# Skeleton resummation and the number of self-energy diagrams

## Every proper diagram has one skeleton

Take fermions with a spin-independent, instantaneous two-body interaction $v$ and a free propagator $G_0$ that conserves particle number and spin. A Feynman diagram of order $n$ has $n$ interaction lines. Direct and exchange diagrams count separately, and time orderings are not distinguished. Series are formal power series in $v$ unless convergence is stated.

By Wick's theorem, the full propagator $G$ is the sum of connected diagrams with one incoming and one outgoing leg. Each has symmetry factor 1, because its $2^n n!$ labellings cancel the factor $1/(2^n n!)$ of the expansion. A diagram with its legs removed is **proper** if cutting one propagator line cannot split it. The proper diagrams sum to the self-energy $\Sigma$, and chaining them gives the Dyson equation

$$G^{-1}=G_0^{-1}-\Sigma .$$

Call an interaction line with its two vertices a **node**, and call a node external if it carried a leg. An **insertion** is a nonempty set of non-external nodes joined to the rest by two propagator lines, one entering and one leaving. A **skeleton** is a proper diagram without insertions.

> **Predict.** Can removing insertions from one proper diagram lead to two different skeletons?

Let $d(A)$ count the propagator lines joining a set of nodes $A$ to the rest. For a nonempty set without external nodes, $d$ is even, since as many lines enter as leave, and at least 2, since the diagram is connected. If insertions $A$ and $B$ overlap, counting lines gives

$$d(A\cup B)\le d(A)+d(B)-d(A\cap B)\le 2 .$$

If they are disjoint but joined by a line, $d(A\cup B)\le 2+2-2$. In both cases the union is an insertion. The maximal insertions are therefore disjoint and not adjacent, and replacing each by a bare line leaves one definite skeleton.

Conversely, replacing each line of a skeleton by any diagram of $G$ gives a proper diagram that reduces to this skeleton. Each proper diagram thus arises once. Its weight factorises under the replacement, so

$$\Sigma[G_0,v]=\Sigma_{\rm skel}[G,v], \tag{1}$$

where the right side sums the skeletons with $G$ on every line. At order $n$ there are $(4n-2)/2=2n-1$ such lines.

## One level in zero dimensions

Drop space and time, and keep one level with $N$ flavours, described by Grassmann variables $\bar\psi_i,\psi_i$. Take the weight $e^{-S}$ with

$$S=a\rho-\tfrac12 v\rho^2,\qquad \rho=\sum_{i=1}^N\bar\psi_i\psi_i,\qquad a=\frac1g>0 .$$

Normalise the integral of $e^{-a\rho}$ to $a^N$, and define $G=\langle\psi_1\bar\psi_1\rangle$, so that $G_0=g$. With these signs a propagator line contributes $g$, an interaction line $v$, and a closed fermion loop $\ell=-N$. A diagram of $G$ with order $n$ and $L$ loops equals $g\,x^n\ell^L$, where $x=vg^2$.

Inside the integral, $\rho$ acts as $-\partial_a$. The partition function is therefore

$$Z=e^{v\partial_a^2/2}\,a^N=a^N z_\ell(x),\qquad z_\ell(x)=1+\sum_{n\ge1}\frac{\ell(\ell+1)\cdots(\ell+2n-1)}{2^n n!}\,x^n .$$

Since $\langle\rho\rangle=-NG$, we have $G=N^{-1}\partial_a\ln Z$. Differentiation turns $a^N$ into $Na^{N-1}$, which shifts $\ell$ to $\ell+1$:

$$\frac Gg=\frac{z_{\ell+1}(x)}{z_\ell(x)} . \tag{2}$$

> **Predict.** Which value of $\ell$ turns this sum of diagrams into a count?

At each order both sides of (2) are polynomials in $\ell$. They agree at every negative integer, hence identically. We may therefore set $\ell=1$, which gives every diagram the weight 1.

## Three counts from one formula

Define coefficients for all, proper and skeleton diagrams by

$$\frac Gg=1+\sum_{n\ge1}c_nx^n,\qquad g\Sigma=\sum_{n\ge1}p_nx^n,\qquad G\,\Sigma_{\rm skel}=\sum_{n\ge1}s_ny^n,\qquad y=vG^2 .$$

Expanding (2) gives $c_n$. The Dyson equation gives $p_n=c_n-\sum_{k=1}^{n-1}p_kc_{n-k}$. Equation (1) becomes

$$\sum_n p_nx^n=\sum_n s_nx^n\,(G/g)^{2n-1},$$

and matching powers determines $s_n$:

$$\begin{aligned}
p_1&=s_1,\\
p_2&=s_2+s_1c_1,\\
p_3&=s_3+3s_2c_1+s_1c_2,\\
p_4&=s_4+5s_3c_1+3s_2(c_2+c_1^2)+s_1c_3 .
\end{aligned}$$

The resulting polynomials share the factor $1+\ell$:

| $n$ | $c_n/(1+\ell)$ | $p_n/(1+\ell)$ | $s_n/(1+\ell)$ |
|---|---|---|---|
| 1 | $1$ | $1$ | $1$ |
| 2 | $3+2\ell$ | $2+\ell$ | $1$ |
| 3 | $15+17\ell+5\ell^2$ | $(2+\ell)(5+2\ell)$ | $4+\ell$ |
| 4 | $105+155\ell+79\ell^2+14\ell^3$ | $(2+\ell)(37+27\ell+5\ell^2)$ | $27+13\ell+\ell^2$ |

In $s_1=1+\ell$ the two terms are the exchange diagram, with no loop, and the Hartree diagram, with one. In $s_2$ they are the crossed diagram and the bubble diagram. Setting $\ell=1$ gives the numbers of diagrams:

| Order | All diagrams of $G$ | Proper | Skeleton |
|---|---|---|---|
| 1 | 2 | 2 | 2 |
| 2 | 10 | 6 | 2 |
| 3 | 74 | 42 | 10 |
| 4 | 706 | 414 | 82 |

> **Predict.** How many proper third-order diagrams descend from second-order skeletons?

There are two such skeletons, three lines in each, and two first-order insertions, giving 12 diagrams. First-order skeletons supply another $s_1c_2$, or 20. With the 10 third-order skeletons, the total is 42.

## The smallest interacting case in closed form

For $N=1$, $\rho^2=0$ and the interaction vanishes, which accounts for the factor $1+\ell$. The smallest interacting case is $N=2$, one level with two spin states.

> **Predict.** The tabulated $p_2$, $p_3$ and $p_4$ vanish at $\ell=-2$. Does the skeleton series terminate as well?

Here $z_{-2}=1+x$ and $z_{-1}=1$, so

$$G=\frac{g}{1+x},\qquad \Sigma=\frac1g-\frac1G=-vg . \tag{3}$$

The proper diagrams cancel at every order beyond the first. To express $\Sigma$ through $G$, note that $G\Sigma=-x/(1+x)$ and $y=x/(1+x)^2$. Eliminating $x$ gives

$$(G\Sigma)^2+G\Sigma+y=0 .$$

The root that vanishes at $y=0$ is

$$G\,\Sigma_{\rm skel}=\frac{\sqrt{1-4y}-1}{2}=-\sum_{m\ge0}\frac1{m+1}\binom{2m}{m}y^{m+1}=-y-y^2-2y^3-5y^4-\cdots \tag{4}$$

This series does not terminate. By the general statement (1), its coefficients must be the skeleton sums $s_n$ at $\ell=-2$. The table of polynomials indeed gives $-1,-1,-2,-5$.

Now take $v>0$. The binomial series (4) converges for $|y|\le\frac14$. This condition holds for every $x>0$, because $1-4y=(1-x)^2/(1+x)^2$.

> **Predict.** Does convergence guarantee that the sum equals the self-energy (3)?

The square root in (4) is $|1-x|/(1+x)$. Multiplying (4) by $g/G=1+x$ therefore yields

$$g\,\Sigma_{\rm skel}=\begin{cases}-x,&0<x\le1,\\ -1,&x>1,\end{cases}$$

whereas $g\Sigma=-x$ throughout. In this model the formal identity (1) holds between numbers for $0<x\le1$. For $x>1$ the self-energy is the other root of the quadratic.

A kink at $x=1$ marks where the full skeleton sum leaves the line $g\Sigma=-x$ and stays at $-1$. The plot shows both against $x$ for $N=2$, together with the partial sums through orders 1, 2 and 4, evaluated with $G$ from (3). These approach the full skeleton sum on both sides of the kink, and most slowly at the kink itself, where $y$ reaches the radius of convergence $\frac14$.

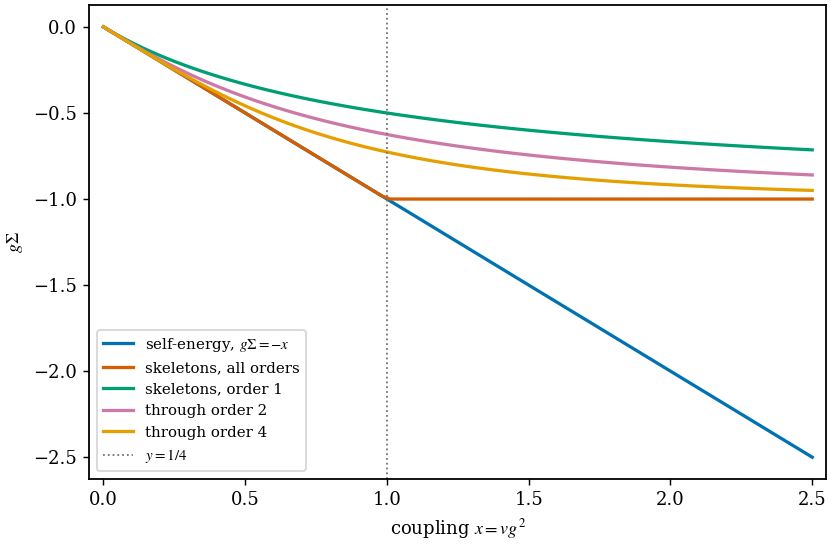

The couplings $x$ = 0.25 and $x$ = 4 share the value $y$ = 0.16. The table lists $g\Sigma_{\rm skel}$ for both, evaluated with $G$ from (3).

| Skeletons included | $x$ = 0.25 | $x$ = 4 |
|---|---|---|
| Order 1 | -0.2000 | -0.8000 |
| Through order 2 | -0.2320 | -0.9280 |
| Through order 3 | -0.2422 | -0.9690 |
| Through order 4 | -0.2463 | -0.9853 |
| All orders | -0.2500 | -1.0000 |
| $g\Sigma$ from (3) | -0.2500 | -4.0000 |

## Third-order propagator terms for N₂

The counts depend on how lines are connected, so they carry over to a molecule. Model N₂ with an assumed closed-shell Hartree–Fock reference in an assumed basis of $M$ = 30 spatial orbitals. Write $\Sigma^{(n)}$ for the sum of skeletons of order $n$. The reference propagator obeys $G_{\rm HF}^{-1}=G_0^{-1}-\Sigma^{(1)}[G_{\rm HF}]$, and we now count orders at fixed $G_{\rm HF}$.

> **Predict.** How many of the 42 proper third-order diagrams remain?

The Dyson equation reads $G^{-1}=G_{\rm HF}^{-1}-(\Sigma-\Sigma^{(1)}[G_{\rm HF}])$. The bracket starts at second order, so

$$G=G_{\rm HF}+G_{\rm HF}\,\Sigma^{(2)}[G_{\rm HF}]\,G_{\rm HF}+O(v^3).$$

Insert this into (1). Since $\Sigma^{(1)}$ is linear in its argument, the third-order self-energy is

$$\Sigma^{(3)}[G_{\rm HF}]+\Sigma^{(1)}\big[G_{\rm HF}\,\Sigma^{(2)}[G_{\rm HF}]\,G_{\rm HF}\big].$$

It contains $s_3+s_1s_2$ diagrams at $\ell=1$, which is 14. Chains of two brackets start at fourth order, so these diagrams, with legs attached, are also all the third-order terms of $G$.

For one matrix element of $\Sigma$ at one frequency, assume one unit of work per assignment of orbitals to the internal lines. Take the reference propagator diagonal in its orbitals, and use neither symmetry nor shared intermediates. Then $D$ diagrams of order $n$ cost $DM^{2n-1}$ units.

In this cost model, the 42 proper third-order diagrams built on $G_0$ need 1.02 × 10⁹ units. The 14 built on $G_{\rm HF}$ need 3.40 × 10⁸ units, one third as many. The two second-order skeletons need 54000 units, so going from second to third order on the Hartree–Fock reference multiplies the work by $7M^2$, or 6300.